## Appendix: Unrepaired silanol limit for bifunctional silylation

A reagent that must bond two neighbouring silanols at once leaves some of them stranded between partners that have already reacted. For a long row of silanols, all free at the start, the unreacted fraction after time $t$ is

$$
f(t)=\exp\!\left[-2\left(1-e^{-kt}\right)\right],\qquad f(\infty)=e^{-2},
$$

where $k$ is the rate coefficient per free adjacent pair. The derivation treats a row of finite length first and then lets the length grow.

### 1. Premises and conventions

The model describes the treatment of a silanol-bearing pore wall with diethoxydimethylsilane. One reaction event is

$$
2\,{\equiv}\mathrm{SiOH}+(\mathrm{CH_3})_2\mathrm{Si}(\mathrm{OC_2H_5})_2\;\rightarrow\;({\equiv}\mathrm{SiO})_2\mathrm{Si}(\mathrm{CH_3})_2+2\,\mathrm{C_2H_5OH}.
$$

The premises are as follows.

1. The silanols form an open row of $M$ sites, numbered $1,\dots,M$. All are free at $t=0$.
2. An event consumes two adjacent free sites together. Attachment to a single silanol, bonding across a gap and reaction between reagent molecules are excluded.
3. Events are irreversible, and silanols neither move nor form anew.
4. Each adjacent pair of free sites reacts with the same constant probability per unit time, $k$, whatever the state of the rest of the row.

The coefficient $k$ counts pairs, not silanols. A free silanol with two free neighbours belongs to two free pairs and is therefore consumed at the total rate $2k$.

Time enters through the dimensionless variables

$$
\tau=kt,\qquad s=1-e^{-\tau},\qquad \frac{ds}{d\tau}=e^{-\tau}.
$$

As $\tau$ runs from zero to infinity, $s$ rises from 0 to 1.

Premise 4 can be expressed by independent clocks. Each of the $M-1$ adjacent pairs carries a clock that rings once, at a random time, and the probability that it is still silent at $\tau$ is $e^{-\tau}$. When a clock rings, its pair reacts if both sites are free; otherwise nothing happens. A pair that is still free must have a silent clock, because a ring would have consumed it. Since the exponential law has no memory, such a pair reacts at unit rate in $\tau$, as premise 4 requires. A second ring would have no effect: after the first one, at least one site of the pair is used. Two clocks ring at the same instant with probability zero, so the ringing times determine the whole history.

### 2. Separation of the row at a free run

Consider the $n$ adjacent sites $i,\dots,i+n-1$. Let the left row consist of sites $1,\dots,i$ and the right row of sites $i+n-1,\dots,M$. Each of these rows can be followed alone, with its own clocks and without the rest of the system.

**Statement.** The $n$ sites are all free at $\tau$ if and only if three conditions hold:

- the $n-1$ clocks inside the run are silent;
- site $i$ is free in the left row followed alone;
- site $i+n-1$ is free in the right row followed alone.

*Necessity.* Suppose that the $n$ sites are all free at $\tau$. An inner clock that had rung would have found two free sites and consumed them, so the inner clocks are silent. No event has involved any site of the run. Every event in the left row has therefore been decided by the clocks and sites of that row, and its history is the same as when it is followed alone. The same holds on the right.

*Sufficiency.* Suppose that the three conditions hold. Combine the two separate histories and leave the inner sites untouched. Every ring in this combined history has the outcome that the rule for the full row prescribes. Since the clocks determine the history uniquely, the combined history is the actual one, and the run is free.

The three conditions depend on different clocks and are independent. Let $h_m(\tau)$ be the probability that an end site of a row of $m$ silanols is free. The left row has $i$ sites and the right row has $M-i-n+2$ sites, so

$$
\Pr(i,\dots,i+n-1\ \text{free})=e^{-(n-1)\tau}\,h_i\,h_{M-i-n+2}. \tag{1}
$$

For a single site, $n=1$, this becomes

$$
\Pr(i\ \text{free})=h_i\,h_{M+1-i}. \tag{2}
$$

The problem is thereby reduced to the end site of a row.

### 3. The end site of a finite row

A row of one silanol has no pair, so $h_1=1$. In a row of $m\ge2$ silanols, site 1 can react with site 2 and with no other site. This happens at unit rate in $\tau$ while both are free. Hence

$$
\frac{dh_m}{d\tau}=-\Pr(1,2\ \text{free}).
$$

Equation (1) with $i=1$, $n=2$ and $M=m$ gives $\Pr(1,2\ \text{free})=e^{-\tau}h_1h_{m-1}=e^{-\tau}h_{m-1}$. Dividing by $ds/d\tau=e^{-\tau}$ removes the exponential:

$$
\frac{dh_m}{ds}=-h_{m-1},\qquad h_m(s=0)=1,\qquad h_1=1. \tag{3}
$$

The first members follow by integration from 0 to $s$:

$$
h_2=1-s,\qquad h_3=1-s+\frac{s^2}{2},\qquad h_4=1-s+\frac{s^2}{2}-\frac{s^3}{6}.
$$

The general solution is

$$
h_m(s)=\sum_{j=0}^{m-1}\frac{(-s)^j}{j!}. \tag{4}
$$

The proof is by induction. Equation (4) holds for $m=1$. If it holds for $m-1$, integration of (3) gives

$$
h_m=1-\sum_{j=0}^{m-2}\frac{(-1)^j s^{j+1}}{(j+1)!}
=1+\sum_{j=1}^{m-1}\frac{(-s)^j}{j!},
$$

which is (4) for $m$.

The sum is the beginning of the exponential series, so $h_m\to e^{-s}$ as $m\to\infty$. The difference is

$$
d_m=h_m-e^{-s}=-\sum_{j=m}^{\infty}\frac{(-s)^j}{j!}. \tag{5}
$$

For $0\le s\le1$ and $m\ge1$ the terms alternate in sign and do not grow in magnitude. The alternating-series bound therefore gives

$$
|d_m|\le\frac{s^m}{m!}. \tag{6}
$$

### 4. The mean number of free silanols

Summing (2) over all sites gives the mean number of free silanols in a row of $M$:

$$
N_M=\sum_{i=1}^{M}h_i\,h_{M+1-i}. \tag{7}
$$

**Check on four silanols.** A row of four has three pairs. Reaction of either outer pair leaves two adjacent free sites; reaction of the middle pair leaves two separated free sites. Let $B$, $C$ and $D$ be the probabilities of four free sites, two adjacent free sites and two separated free sites. Then

$$
\frac{dB}{d\tau}=-3B,\qquad \frac{dC}{d\tau}=2B-C,\qquad \frac{dD}{d\tau}=B,
$$

with $B=1$ and $C=D=0$ at the start. The solution is

$$
B=e^{-3\tau},\qquad C=e^{-\tau}-e^{-3\tau},\qquad D=\frac{1-e^{-3\tau}}{3}.
$$

The mean number of free sites is therefore

$$
4B+2C+2D=\frac23+2e^{-\tau}+\frac43e^{-3\tau}.
$$

Equation (7) gives $2h_1h_4+2h_2h_3$. With $x=e^{-\tau}=1-s$, the factors are $h_2=x$, $h_3=(1+x^2)/2$ and $h_4=(2+3x+x^3)/6$. Their combination is $2/3+2x+4x^3/3$, in agreement with the direct count.

**Long rows.** Insert $h_i=e^{-s}+d_i$ into (7):

$$
N_M=Me^{-2s}+2e^{-s}\sum_{i=1}^{M}d_i+\sum_{i=1}^{M}d_i\,d_{M+1-i}. \tag{8}
$$

The first sum is evaluated by extending it to infinity. In the double sum obtained from (5), the term with index $j$ occurs for $i=1,\dots,j$, hence $j$ times. The rearrangement is permitted because $\sum_j j\,s^j/j!=s\,e^{s}$ is finite. Thus

$$
\sum_{i=1}^{\infty}d_i=-\sum_{j=1}^{\infty}j\,\frac{(-s)^j}{j!}
=s\sum_{j=1}^{\infty}\frac{(-s)^{j-1}}{(j-1)!}=s\,e^{-s}. \tag{9}
$$

Equation (8) then takes the form

$$
N_M=e^{-2s}(M+2s)+r_M, \tag{10}
$$

$$
r_M=-2e^{-s}\sum_{i=M+1}^{\infty}d_i+\sum_{i=1}^{M}d_i\,d_{M+1-i}.
$$

Both parts of $r_M$ are bounded through (6). For the first part,

$$
\sum_{i=M+1}^{\infty}\frac{s^i}{i!}\le\frac{s^{M+1}}{(M+1)!}\sum_{q=0}^{\infty}\frac{s^q}{q!}=\frac{s^{M+1}e^{s}}{(M+1)!},
$$

because $(M+1+q)!\ge(M+1)!\,q!$. Its magnitude is thus at most $2s^{M+1}/(M+1)!$. For the second part, the binomial theorem gives

$$
\sum_{i=1}^{M}\frac{s^{M+1}}{i!\,(M+1-i)!}=\frac{s^{M+1}}{(M+1)!}\left(2^{M+1}-2\right).
$$

Addition of the two bounds yields

$$
|r_M|\le\frac{(2s)^{M+1}}{(M+1)!}. \tag{11}
$$

### 5. The unreacted fraction and its limit

The unreacted fraction of a row is $N_M/M$. From (10) and (11),

$$
\left|\frac{N_M}{M}-e^{-2s}\right|\le\frac1M\left[2s\,e^{-2s}+\frac{(2s)^{M+1}}{(M+1)!}\right].
$$

The bracket remains bounded for all $M$ and all $0\le s\le1$, so the right-hand side vanishes as $M\to\infty$. In the long row

$$
\boxed{\,f(t)=e^{-2s}=\exp\!\left[-2\left(1-e^{-kt}\right)\right]\,} \tag{12}
$$

The convergence is uniform in time. The limits of long row and long time can therefore be taken in either order, and both orders give

$$
f(\infty)=e^{-2}. \tag{13}
$$

The saturation value contains neither $k$ nor $t$. Within the premises, a larger rate coefficient shortens the approach to the limit and leaves the limit unchanged.

Equation (2) shows where the factor 2 in the exponent comes from. A site is free if and only if it is free in the left row and in the right row, each followed alone. These two conditions are independent, and far from both ends the probability of each tends to $e^{-s}$.

The approach to saturation follows from the ratio

$$
\frac{f(t)}{f(\infty)}=\exp\!\left(2e^{-kt}\right). \tag{14}
$$

Let $\varepsilon$ be a chosen relative excess over the limit, with $0<\varepsilon\le e^2-1$. Setting the ratio equal to $1+\varepsilon$ and taking the logarithm twice gives the required exposure:

$$
kt_\varepsilon=\ln\frac{2}{\ln(1+\varepsilon)}. \tag{15}
$$

### 6. Isolated silanols and remaining pairs

Far from the ends, both $h$ factors in (1) tend to $e^{-s}$. The probability that $n$ given adjacent sites are all free becomes

$$
P_n=e^{-(n-1)kt}f(t). \tag{16}
$$

In particular, $P_1=f$ and $P_2=e^{-kt}f$. These two satisfy the required balance: each site belongs to two pairs, each of which reacts at rate $k$ when free, so $df/dt$ must equal $-2kP_2$. Differentiation of (12) gives

$$
\frac{df}{dt}=-2k\,e^{-kt}f=-2kP_2.
$$

A free silanol can still react if at least one neighbour is free. It is isolated, and remains unreacted under these premises, if both neighbours are used. Inclusion and exclusion over the two neighbours give the isolated fraction of all sites:

$$
f_{\rm iso}=P_1-2P_2+P_3=f\left(1-2e^{-kt}+e^{-2kt}\right)=f\left(1-e^{-kt}\right)^2. \tag{17}
$$

The share of free silanols that are isolated is therefore $(1-e^{-kt})^2$. It tends to 1 at long times, so the silanols left at saturation are isolated ones.

Exposure $kt$ is the horizontal axis of the plot, which shows $f$, $f_{\rm iso}$ and $P_2$ for a long row with all silanols free at the start. As the free pairs disappear, the unreacted fraction falls towards $e^{-2}$ and the isolated fraction rises to the same limit, so that the two curves merge.

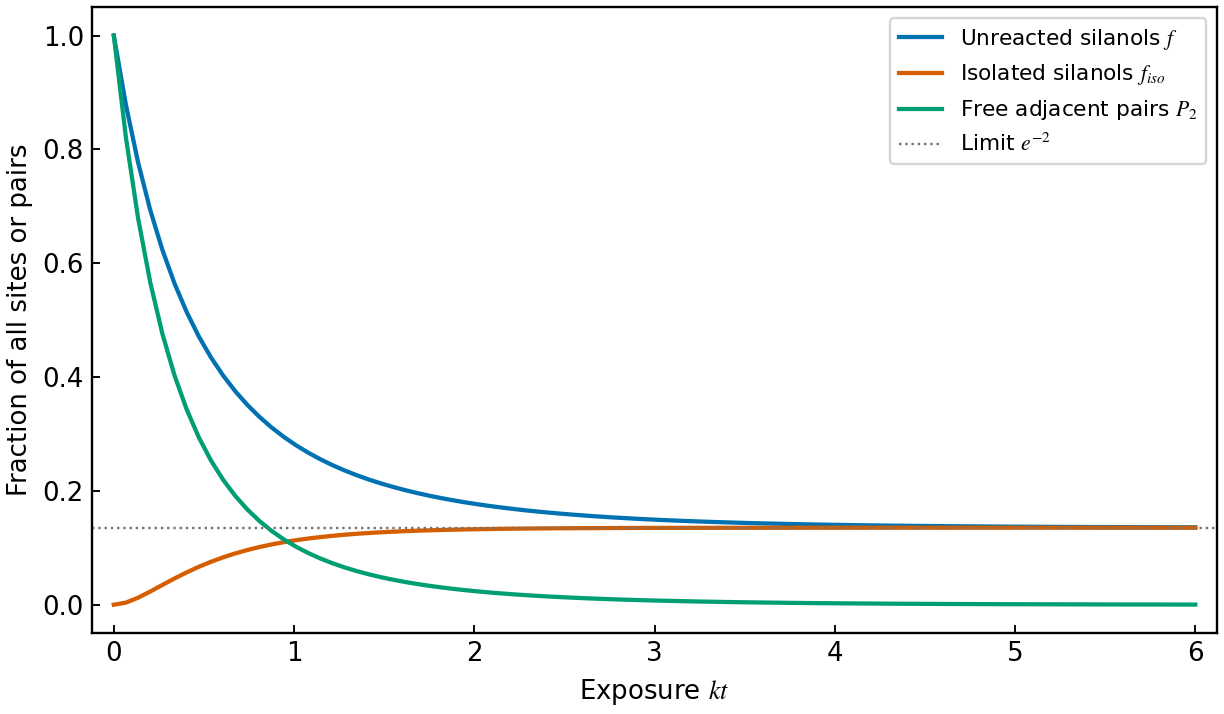

### 7. Numerical illustration

Take a diethoxydimethylsilane treatment with $kt=3$, applied to a long row that obeys the premises. The reduced variable is

$$
s=1-e^{-3}=0.9502.
$$

Equations (12), (13), (16) and (17) give the following values for the model.

| Quantity | Expression | Percent |
|---|---|---|
| Unreacted silanols | $f$ | 14.95 |
| Reacted silanols | $1-f$ | 85.05 |
| Isolated silanols, relative to all sites | $f_{\rm iso}$ | 13.50 |
| Adjacent pairs still free, relative to all pairs | $P_2$ | 0.744 |
| Saturation value | $e^{-2}$ | 13.53 |

The unreacted fraction exceeds its saturation value by the factor 1.105. Of the silanols still free, 90.3 percent are isolated. Continued exposure can lower the unreacted fraction by a further 1.42 percentage points. For a chosen relative excess $\varepsilon=0.01$, equation (15) requires $kt_\varepsilon=5.30$.

For a finite row with an assumed length of $M=40$ silanols, the leading term of (10) gives a mean of 6.264 free silanols at the same exposure. By (11), the error of this mean is at most 8.1 × 10⁻³⁹. The long-row fraction multiplied by $M$ gives 5.980; the difference of 0.284 silanols is the contribution of the two row ends.